\section*{Exchange and gradient of a singlet--triplet qubit from its average Hamiltonian}

\subsection*{Toggling frame}

Take a finite-dimensional system with Hamiltonian $H+H_c(t)$. The part $H$ is static; the control $H_c$ has period $t_c$. The control propagator obeys $i\hbar\dot U_c=H_cU_c$ with $U_c(0)=1$. Premise: the control is cyclic, $U_c(t_c)=1$. Writing the full propagator as $U=U_c\tilde U$ removes $H_c$:
\begin{equation}
i\hbar\,\dot{\tilde U}=\tilde H\tilde U,\qquad \tilde H(t)=U_c^\dagger(t)\,H\,U_c(t).
\end{equation}
Both $U_c$ and $\tilde H$ have period $t_c$. After $N$ cycles, therefore,
\begin{equation}
U(Nt_c)=[\tilde U(t_c)]^N=\exp(-i\bar H Nt_c/\hbar),
\label{eq:strobe}
\end{equation}
with $\bar H$ the average Hamiltonian. Expand $\bar H=\sum_{n\ge0}\bar H^{(n)}$, where $\bar H^{(n)}$ has degree $n+1$ in $\tilde H$. By the convergence theorem for the Magnus series, the sum converges if $\int_0^{t_c}\|\tilde H\|\,dt<\pi\hbar$ (spectral norm).

The Dyson series reads
\begin{equation}
\tilde U(t_c)=1-\frac{i}{\hbar}\int_0^{t_c}\!dt_1\,\tilde H(t_1)-\frac{1}{\hbar^2}\int_0^{t_c}\!dt_1\int_0^{t_1}\!dt_2\,\tilde H(t_1)\tilde H(t_2)+\dots
\end{equation}
Match it to the exponential, degree by degree. The square of the single integral equals the ordered double integral of the anticommutator. Subtracting half of that from the ordered product leaves half the commutator:
\begin{equation}
\bar H^{(0)}=\frac{1}{t_c}\int_0^{t_c}\!\tilde H\,dt,\qquad
\bar H^{(1)}=-\frac{i}{2\hbar t_c}\int_0^{t_c}\!dt_1\int_0^{t_1}\!dt_2\,[\tilde H(t_1),\tilde H(t_2)].
\label{eq:magnus}
\end{equation}

\subsection*{Symmetric-cycle theorem}

Claim: if $\tilde H(t)=\tilde H(t_c-t)$, then $\bar H^{(n)}=0$ for every odd $n$.

Proof. Replace $\tilde H$ by $\lambda\tilde H$. The cycle propagator $\tilde U_\lambda$ is a time-ordered product of factors $\exp(-i\lambda\tilde H\,dt/\hbar)$. Its inverse has the opposite order and the opposite sign of $\lambda$. By the symmetry, reversing the order changes nothing, so $\tilde U_\lambda^{-1}=\tilde U_{-\lambda}$. For small $\lambda$ take the logarithm near the identity:
\begin{equation}
\log\tilde U_\lambda=-\frac{it_c}{\hbar}\sum_{n\ge0}\lambda^{n+1}\bar H^{(n)}=-\log\tilde U_{-\lambda}.
\end{equation}
An odd function contains no even powers of $\lambda$. Hence $\bar H^{(1)}=\bar H^{(3)}=\dots=0$.

\subsection*{Qubit model and two cycles}

Model a GaAs double dot by two levels, the singlet $|S\rangle$ and the triplet $|T_0\rangle$. Convention: $\sigma_z=|T_0\rangle\langle T_0|-|S\rangle\langle S|$ and $\sigma_x=|T_0\rangle\langle S|+|S\rangle\langle T_0|$. Between pulses $H=H_+$, where
\begin{equation}
H_\pm=\tfrac12\,(J\sigma_z\pm\Delta\sigma_x).
\end{equation}
The unknowns are the residual exchange $J>0$ and the difference $\Delta$ between the Zeeman energies of the dots, set by the field gradient. Assume both constant, with no decoherence and with ideal preparation and readout.

Control: $H_c=-J_p(t)|S\rangle\langle S|$, in instantaneous exchange pulses of area $\int J_p\,dt=\pi\hbar$. One pulse gives $\exp(i\pi|S\rangle\langle S|)=\sigma_z$. Two pulses give $1$, so the control is cyclic. Each pulse toggles $\tilde H$ between $H_+$ and $H_-=\sigma_zH_+\sigma_z$. Conjugation by $\sigma_z$ leaves the $S$ and $T_0$ populations unchanged, so they do not fix the sign of $\Delta$; take $\Delta>0$.

Define
\begin{equation}
u=\frac{Jt_c}{4\hbar},\quad v=\frac{\Delta t_c}{4\hbar},\quad x=\sqrt{u^2+v^2},\quad
X=-i(u\sigma_z+v\sigma_x),\quad Y=-i(u\sigma_z-v\sigma_x).
\end{equation}
Premise: $x<\pi/4$. Since $\int_0^{t_c}\|\tilde H\|\,dt=2x\hbar$, the series converges.

\textbf{Cycle A}: pulses at $t_c/2$ and $t_c$, so $U_A=e^Ye^X$. The average of $\tilde H$ is $J\sigma_z/2$; the gradient drops out. The commutator in \eqref{eq:magnus} is $[H_-,H_+]=iJ\Delta\sigma_y$ on the square $t_2<t_c/2<t_1$, of area $t_c^2/4$, and zero elsewhere. Thus
\begin{equation}
\bar H_A=\frac J2\,(\sigma_z+v\,\sigma_y)+O(t_c^2).
\label{eq:HA}
\end{equation}

\textbf{Cycle B}: pulses at $t_c/4$ and $3t_c/4$, so $U_B=e^{X/2}e^Ye^{X/2}$. This cycle is symmetric, and its odd orders vanish. The Baker--Campbell--Hausdorff formula gives, up to terms of fifth degree,
\begin{equation}
\log U_B=X+Y-\tfrac1{24}[X,[X,Y]]+\tfrac1{12}[Y,[Y,X]].
\end{equation}
Evaluating the commutators,
\begin{equation}
\bar H_B=\frac J2\left[\Big(1-\frac{v^2}{6}\Big)\sigma_z-\frac{uv}{2}\,\sigma_x\right]+O(t_c^4).
\label{eq:HB}
\end{equation}

\subsection*{Observables}

Write $\bar H=\tfrac12hf\,\mathbf n\cdot\boldsymbol\sigma$, with $h=2\pi\hbar$ and the unit vector $\mathbf n$ at an angle $\alpha$ to the $z$ axis. Start in $|S\rangle$. By \eqref{eq:strobe} the triplet probability after $N$ cycles is
\begin{equation}
P_T(N)=C\sin^2(\pi fNt_c),\qquad C=\sin^2\alpha.
\end{equation}
Because $U_B=e^{X/2}U_Ae^{-X/2}$, the two cycles have the same eigenvalues and share $f$. Take $f$ from \eqref{eq:HB}, and the leading tilts from \eqref{eq:HA} and \eqref{eq:HB}:
\begin{equation}
hf\simeq J\Big(1-\frac{v^2}{6}\Big),\qquad \tan\alpha_A\simeq v,\qquad \tan\alpha_B\simeq\frac{uv}{2}.
\label{eq:forward}
\end{equation}

\subsection*{Problem}

The following readings are made for this exercise and rounded as data are. All refer to $t_c=8$ ns. The uncertainties $\delta f$ and $\delta C$ are independent standard errors.
\begin{center}
\begin{tabular}{ll}
frequency $f$, cycle A & $(11.87\pm0.05)$ MHz\\
contrast $C_A$, cycle A & $0.063\pm0.005$\\
contrast $C_B$, cycle B, fitted at the same $f$ & $0.002\pm0.005$
\end{tabular}
\end{center}
Infer $J$ and $\Delta$ with their errors. Test the result on cycle B. Find the bias caused by truncating the series.

\subsection*{Inversion}

Solve \eqref{eq:forward}, using $\tan^2\alpha=C/(1-C)$:
\begin{equation}
v=\sqrt{\frac{C_A}{1-C_A}},\qquad \Delta=\frac{4\hbar v}{t_c},\qquad J=\frac{hf}{1-v^2/6}.
\label{eq:inverse}
\end{equation}
The data give $v=0.259$, $\Delta/h=20.6$ MHz, $J/h=12.00$ MHz and $u=0.151$. The gradient, absent from $\bar H^{(0)}$, is read from $\bar H^{(1)}$.

Cycle B was not used in \eqref{eq:inverse}. Its predicted contrast is $C_B\simeq(uv/2)^2=0.00038$, within one standard error of the reading. The measured difference $C_A-C_B$ is 8.6 times its standard error $\sqrt2\,\delta C$. The same two pulses, placed symmetrically, remove the first-order tilt, as the theorem requires.

\subsection*{Propagation of errors}

Linearise \eqref{eq:inverse} at fixed $t_c$. Logarithmic differentiation gives
\begin{equation}
\frac{d\Delta}{\Delta}=\frac{dv}{v}=\frac{dC_A}{2C_A(1-C_A)},\qquad
\frac{dJ}{J}=\frac{df}{f}+\kappa\,\frac{dv}{v},\qquad \kappa=\frac{v^2}{3-v^2/2}.
\end{equation}
Independent errors add in quadrature. The relative errors $\epsilon_\Delta$ and $\epsilon_J$ are therefore
\begin{equation}
\epsilon_\Delta=\frac{\delta C}{2C_A(1-C_A)},\qquad
\epsilon_J=\sqrt{\Big(\frac{\delta f}{f}\Big)^2+\kappa^2\epsilon_\Delta^2}.
\end{equation}
The shared term $dv/v$ gives the relative covariance $\kappa\epsilon_\Delta^2$, hence the correlation coefficient $\rho=\kappa\epsilon_\Delta/\epsilon_J$.

Here $\kappa=0.023$, $\epsilon_\Delta=4.2\,\%$, $\epsilon_J=0.43\,\%$ and $\rho=0.22$. The frequency supplies the larger part of the error in $J$. The model's parameters are
\begin{equation}
J/h=(12.00\pm0.05)\ \mathrm{MHz},\qquad
\Delta/h=(20.6\pm0.9)\ \mathrm{MHz}.
\label{eq:result}
\end{equation}

\subsection*{Truncation bias}

Since $X^2=Y^2=-x^2$, we have $e^X=\cos x+X\sin x/x$, and likewise for $Y$. Multiplying out,
\begin{equation}
U_A=1-\frac{2u^2\sin^2x}{x^2}-\frac{2iu\sin x}{x}\Big(\cos x\,\sigma_z+\frac{v\sin x}{x}\,\sigma_y\Big).
\end{equation}
Compare with $U_A=\cos2q-i\sin2q\;\mathbf n\cdot\boldsymbol\sigma$, where $q=\pi ft_c/2$:
\begin{equation}
\sin q=\frac ux\sin x,\qquad \tan\alpha_A=\frac vx\tan x.
\label{eq:closed}
\end{equation}
Then $q\le x<\pi/4$, so $f<1/(2t_c)$: sampling once per cycle determines $f$ without aliasing. Eliminating $u$ and $v$ through $u^2+v^2=x^2$ inverts \eqref{eq:closed} in closed form:
\begin{equation}
\cos x=\cos q\cos\alpha_A,\qquad u=\frac{x\sin q}{\sin x},\qquad v=\frac{x\tan\alpha_A}{\tan x}.
\end{equation}
The data give $x=0.293$, consistent with the premise, and
\begin{equation}
J/h=12.00\ \mathrm{MHz},\qquad \Delta/h=20.0\ \mathrm{MHz}.
\end{equation}
The values in \eqref{eq:result} exceed these by 0.007 MHz and 0.6 MHz, respectively. Each bias is smaller than the corresponding standard error.

\subsection*{Choice of cycle time}

By \eqref{eq:closed}, $\tan\alpha_A=v\,(1+x^2/3+\dots)$. The estimate \eqref{eq:inverse} of $\Delta$ thus has the leading relative bias $x^2/3$, which grows as $t_c^2$. At fixed $\delta C$ the leading statistical error is $\epsilon_\Delta\simeq\delta C/(2v^2)$, which falls as $t_c^{-2}$. The product of the two is independent of $t_c$, so their sum in quadrature is least where they are equal. With $v$ and $x$ from the closed-form inversion at the present $t_c$, the best cycle time for \eqref{eq:inverse} is, to this order,
\begin{equation}
t_c^{\mathrm{opt}}=t_c\left(\frac{3\,\delta C}{2v^2x^2}\right)^{1/4}=8.7\ \mathrm{ns}.
\end{equation}

The cycle time $t_c$ is varied in the figure, which shows the relative errors of $\Delta$ from \eqref{eq:inverse} at fixed $J/h=12.00$ MHz, $\Delta/h=20.0$ MHz and $\delta C=0.005$. The leading statistical error dominates for short cycles and the leading bias for long ones; where they cross, their sum in quadrature has its minimum of $4.8\,\%$, close to the $t_c=8$ ns of the readings. The full bias $(\tan x)/x-1$ from \eqref{eq:closed} follows $x^2/3$ closely near the optimum and rises above it for longer cycles.

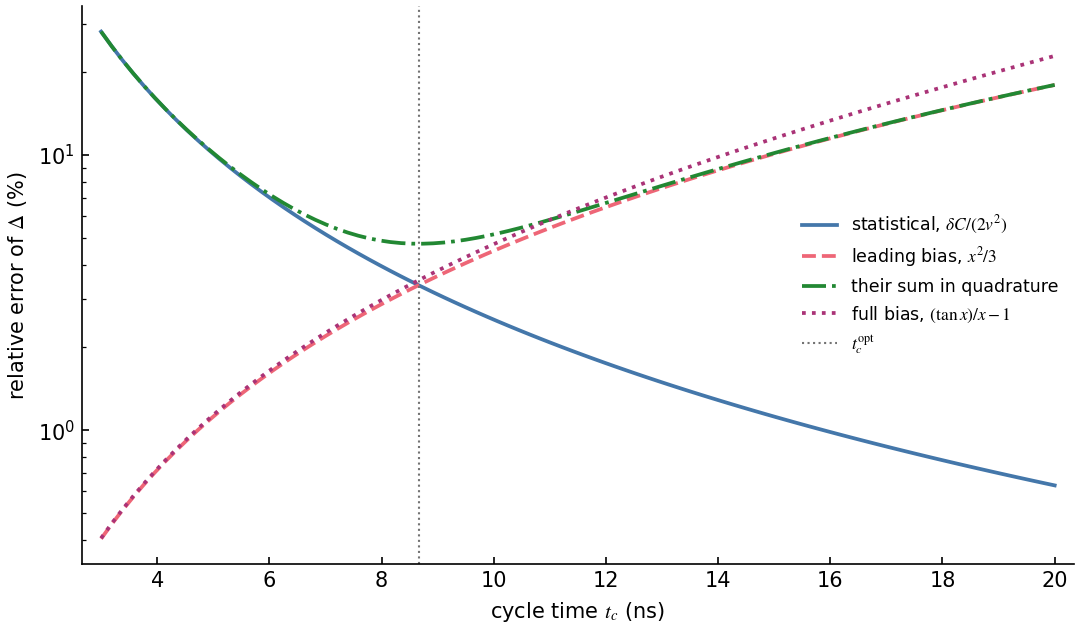

